\section{In-plane anisotropy of the electron $g$-factor at a silicon interface}

An in-plane magnetic field gives an electron a kinetic momentum that depends on height. A bound electron has zero mean kinetic momentum at its own mean height, but not at an interface a distance $d$ away. Spin--orbit coupling located at that interface turns the difference into a correction to the Zeeman energy. This section derives the correction and its dependence on the field direction.

\subsection{Premises and conventions}

The axes $x$, $y$, $z$ lie along $[100]$, $[010]$, $[001]$. The interface is the plane $z=0$, and the electron sits on the side $z>0$. The elementary charge $e$ is positive, so the electron has charge $-e$. The free-electron mass is $m_0$ and $\mu_B=e\hbar/(2m_0)$. The field is
\begin{equation}
\mathbf B=B\,\mathbf b,\qquad \mathbf b=(\cos\varphi,\sin\varphi,0),\qquad B>0 .
\end{equation}
The model rests on four premises.

\begin{enumerate}
\item The electron occupies one valley state, and its vertical motion is frozen in a normalized envelope $\zeta(z)$ that does not depend on $\mathbf B$. Its mean distance from the interface is
\begin{equation}
d=\int z\,|\zeta(z)|^2\,dz>0 .
\end{equation}
\item The lateral motion has an isotropic effective mass $m_t$ and a confining potential $U(x,y)$. Its ground level is bound and orbitally nondegenerate, with a gap to the next level that exceeds the Zeeman energy.
\item Without the interface term the in-plane $g$-factor is isotropic, with value $g_0>0$.
\item The spin--orbit coupling acts at $z=0$ alone. With the kinetic momentum $\boldsymbol\pi=\mathbf p+e\mathbf A$ and $\mathbf k=\boldsymbol\pi/\hbar$ it reads
\begin{equation}
H_{\mathrm{so}}=\delta(z)\left[\lambda_R(k_y\sigma_x-k_x\sigma_y)+\lambda_D(k_x\sigma_x-k_y\sigma_y)\right],
\label{eq:hso}
\end{equation}
and it is treated to first order.
\end{enumerate}

\subsection{Reduction to the lateral motion}

Choose the vector potential
\begin{equation}
\mathbf A(z)=(B_y z,\,-B_x z,\,0).
\label{eq:A}
\end{equation}
Its curl has the components $-\partial_zA_y=B_x$ and $\partial_zA_x=B_y$, and its $z$ component vanishes, as required. Since $\mathbf A$ depends on $z$ alone, the lateral momenta commute with it. Averaging the lateral kinetic energy over $\zeta$ therefore gives
\begin{equation}
\left\langle\frac{[\mathbf p+e\mathbf A(z)]^2}{2m_t}\right\rangle_{\zeta}
=\frac{\bar{\boldsymbol\pi}^2}{2m_t}
+\frac{e^2B^2}{2m_t}\left(\langle z^2\rangle-d^2\right),
\qquad \bar{\boldsymbol\pi}=\mathbf p+e\mathbf A(d),
\label{eq:kin}
\end{equation}
where $\mathbf p$ has lateral components. The mean of $\mathbf A(z)$ is $\mathbf A(d)$ because $\mathbf A$ is linear in $z$. The last term is independent of spin and shifts both spin levels equally, so it drops out of the splitting. What remains is
\begin{equation}
H_\parallel=\frac{\bar{\boldsymbol\pi}^2}{2m_t}+U(x,y).
\end{equation}

The same average of Eq.~\eqref{eq:hso} evaluates the kinetic momentum at $z=0$ and multiplies it by the density there. Define
\begin{equation}
\alpha=\lambda_R|\zeta(0)|^2,\qquad \beta=\lambda_D|\zeta(0)|^2 .
\label{eq:coeff}
\end{equation}
Then
\begin{equation}
\langle H_{\mathrm{so}}\rangle_\zeta
=\alpha(k_y\sigma_x-k_x\sigma_y)+\beta(k_x\sigma_x-k_y\sigma_y),
\qquad \hbar\mathbf k=\mathbf p+e\mathbf A(0).
\label{eq:hsoeff}
\end{equation}
The coefficients $\alpha$ and $\beta$ have the dimension of energy times length.

\subsection{Mean momentum at the interface}

The position $x$ commutes with $U$, and $[\bar\pi_x^2,x]=-2i\hbar\bar\pi_x$. Hence
\begin{equation}
\bar\pi_x=\frac{i m_t}{\hbar}[H_\parallel,x],
\label{eq:comm}
\end{equation}
and likewise for $y$. Let $\chi$ be the bound ground state, $H_\parallel\chi=E\chi$. The expectation value of the commutator is $E\langle x\rangle-\langle x\rangle E=0$, so $\langle\bar{\boldsymbol\pi}\rangle=0$. This holds for any $U$ that satisfies the second premise.

The momentum in Eq.~\eqref{eq:hsoeff} differs from $\bar{\boldsymbol\pi}$ by a constant vector:
\begin{equation}
\hbar\langle\mathbf k\rangle
=\langle\bar{\boldsymbol\pi}\rangle+e\left[\mathbf A(0)-\mathbf A(d)\right]
=e d\,(-B_y,\,B_x).
\label{eq:k}
\end{equation}
A constant added to $\mathbf A$ cancels in the difference. The effective mass $m_t$ has also dropped out.

\subsection{The correction to the $g$-factor}

To first order in the coupling, the effective Hamiltonian of the ground spin doublet contains the expectation value of Eq.~\eqref{eq:hsoeff} in $\chi$. Coupling to excited lateral levels enters the energy at second order in $\alpha$ and $\beta$. Inserting Eq.~\eqref{eq:k} gives
\begin{equation}
\langle H_{\mathrm{so}}\rangle
=\frac{ed}{\hbar}\left[
\alpha(B_x\sigma_x+B_y\sigma_y)
-\beta(B_y\sigma_x+B_x\sigma_y)\right].
\end{equation}
The first part has the form of an isotropic Zeeman term. The second part exchanges the two in-plane field components. Since
\begin{equation}
\frac{ed}{\hbar}=\frac{\mu_B}{2}K,\qquad K=\frac{4m_0d}{\hbar^2},
\end{equation}
the sum with the Zeeman term $\tfrac12 g_0\mu_B\mathbf B\cdot\boldsymbol\sigma$ is
\begin{equation}
H_{\mathrm{spin}}=\frac{\mu_BB}{2}\,\mathbf G\cdot\boldsymbol\sigma,\qquad
\mathbf G=(g_0+K\alpha)\,\mathbf b-K\beta\,\mathbf b',\qquad
\mathbf b'=(\sin\varphi,\cos\varphi,0).
\label{eq:spin}
\end{equation}
The eigenvalues are $\pm\tfrac12\mu_BB|\mathbf G|$, so the measured $g$-factor, defined by the splitting $g\mu_BB$, is $|\mathbf G|$.

Resolve $\mathbf b'$ along and across the field. The component along $\mathbf b$ is $\mathbf b\cdot\mathbf b'=2\sin\varphi\cos\varphi=\sin2\varphi$. The component across it is $\cos^2\varphi-\sin^2\varphi=\cos2\varphi$. Therefore
\begin{equation}
g=\sqrt{\left[g_0+K(\alpha-\beta\sin2\varphi)\right]^2+\left(K\beta\cos2\varphi\right)^2}.
\end{equation}
The transverse component enters quadratically. At first order $g=g_0+\delta g$, with
\begin{equation}
\delta g(\varphi)=\frac{4m_0d}{\hbar^2}\left(\alpha-\beta\sin2\varphi\right),
\qquad
|\delta g(\varphi)|=\frac{4m_0d}{\hbar^2}\left|\alpha-\beta\sin2\varphi\right| .
\label{eq:result}
\end{equation}
If the electron lies at $z<0$ instead, with the same coefficients in Eq.~\eqref{eq:hsoeff}, the bracket in Eq.~\eqref{eq:k} changes sign. The signed correction then reverses and its magnitude is unchanged.

\subsection{Consequences}

Along $[110]$, $\varphi=\pi/4$, the correction is $K(\alpha-\beta)$. Along $[\bar110]$, $\varphi=3\pi/4$, it is $K(\alpha+\beta)$. These are the two extremes of $\delta g$. Half their sum gives $K\alpha$, and half their difference gives $K\beta$, so the two directions separate the coefficients once $d$ and $g_0$ are known. If $|\beta|>|\alpha|$, the correction changes sign where $\sin2\varphi=\alpha/\beta$.

The factor $d$ in Eq.~\eqref{eq:result} is not the whole dependence on the vertical gate field, because $\alpha$ and $\beta$ contain the density at the interface. Suppose that the field compresses the envelope uniformly, $|\zeta(z)|^2\to s|\zeta(sz)|^2$ with $s>1$, at fixed $\lambda_R$ and $\lambda_D$. Then $d$ falls by the factor $s$, while $\alpha$ and $\beta$ grow by the same factor. The products $\alpha d$ and $\beta d$, and with them $\delta g$, stay constant. A smaller distance does not by itself imply a smaller anisotropy.

\subsection{Numerical illustration at high gate field}

Consider a model dot in which a high vertical gate field has reduced the mean distance to $d=1$~nm. At this gate field the coefficients are assumed to be $\alpha=0.005$~meV\,nm and $\beta=0.02$~meV\,nm, and the isotropic part is assumed to be $g_0=2$. The prefactor is
\begin{equation}
K=\frac{4m_0d}{\hbar^2}=52.5\ \mathrm{eV^{-1}\,nm^{-1}} .
\end{equation}
The two extreme corrections follow as
\begin{equation}
\delta g(\pi/4)=-0.000787,\qquad
\delta g(3\pi/4)=0.001312.
\end{equation}
They have opposite signs because $\beta>\alpha>0$. Between $\varphi=0$ and $\varphi=\pi/2$ the correction vanishes at $\varphi=7.2^\circ$ and at $\varphi=82.8^\circ$. The larger of the two magnitudes, divided by $g_0$, is $0.00066$, which is the small ratio in the expansion of $|\mathbf G|$.

The first-order correction $\delta g$, multiplied by $10^3$, is plotted against the field direction $\varphi$ for $d=1$~nm, $\alpha=0.005$~meV\,nm and $\beta=0.02$~meV\,nm, together with the constant value $K\alpha$ that remains for $\beta=0$. The correction swings equally far below and above $K\alpha$, with its minimum along $[110]$ and its maximum along $[\bar110]$. It is negative only in the range around $[110]$ between the two zeros.

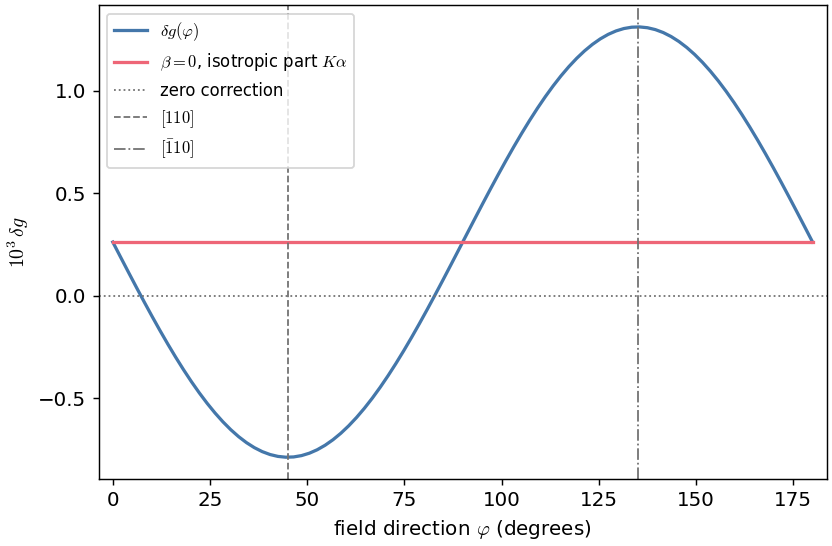

In a field of $B=1$~T, rotation from $[110]$ to $[\bar110]$ raises the spin resonance frequency by
\begin{equation}
\Delta f=\frac{\mu_BB}{h}\left[\delta g(3\pi/4)-\delta g(\pi/4)\right]=\frac{4ed\beta B}{\hbar h}=29.4\ \mathrm{MHz}.
\end{equation}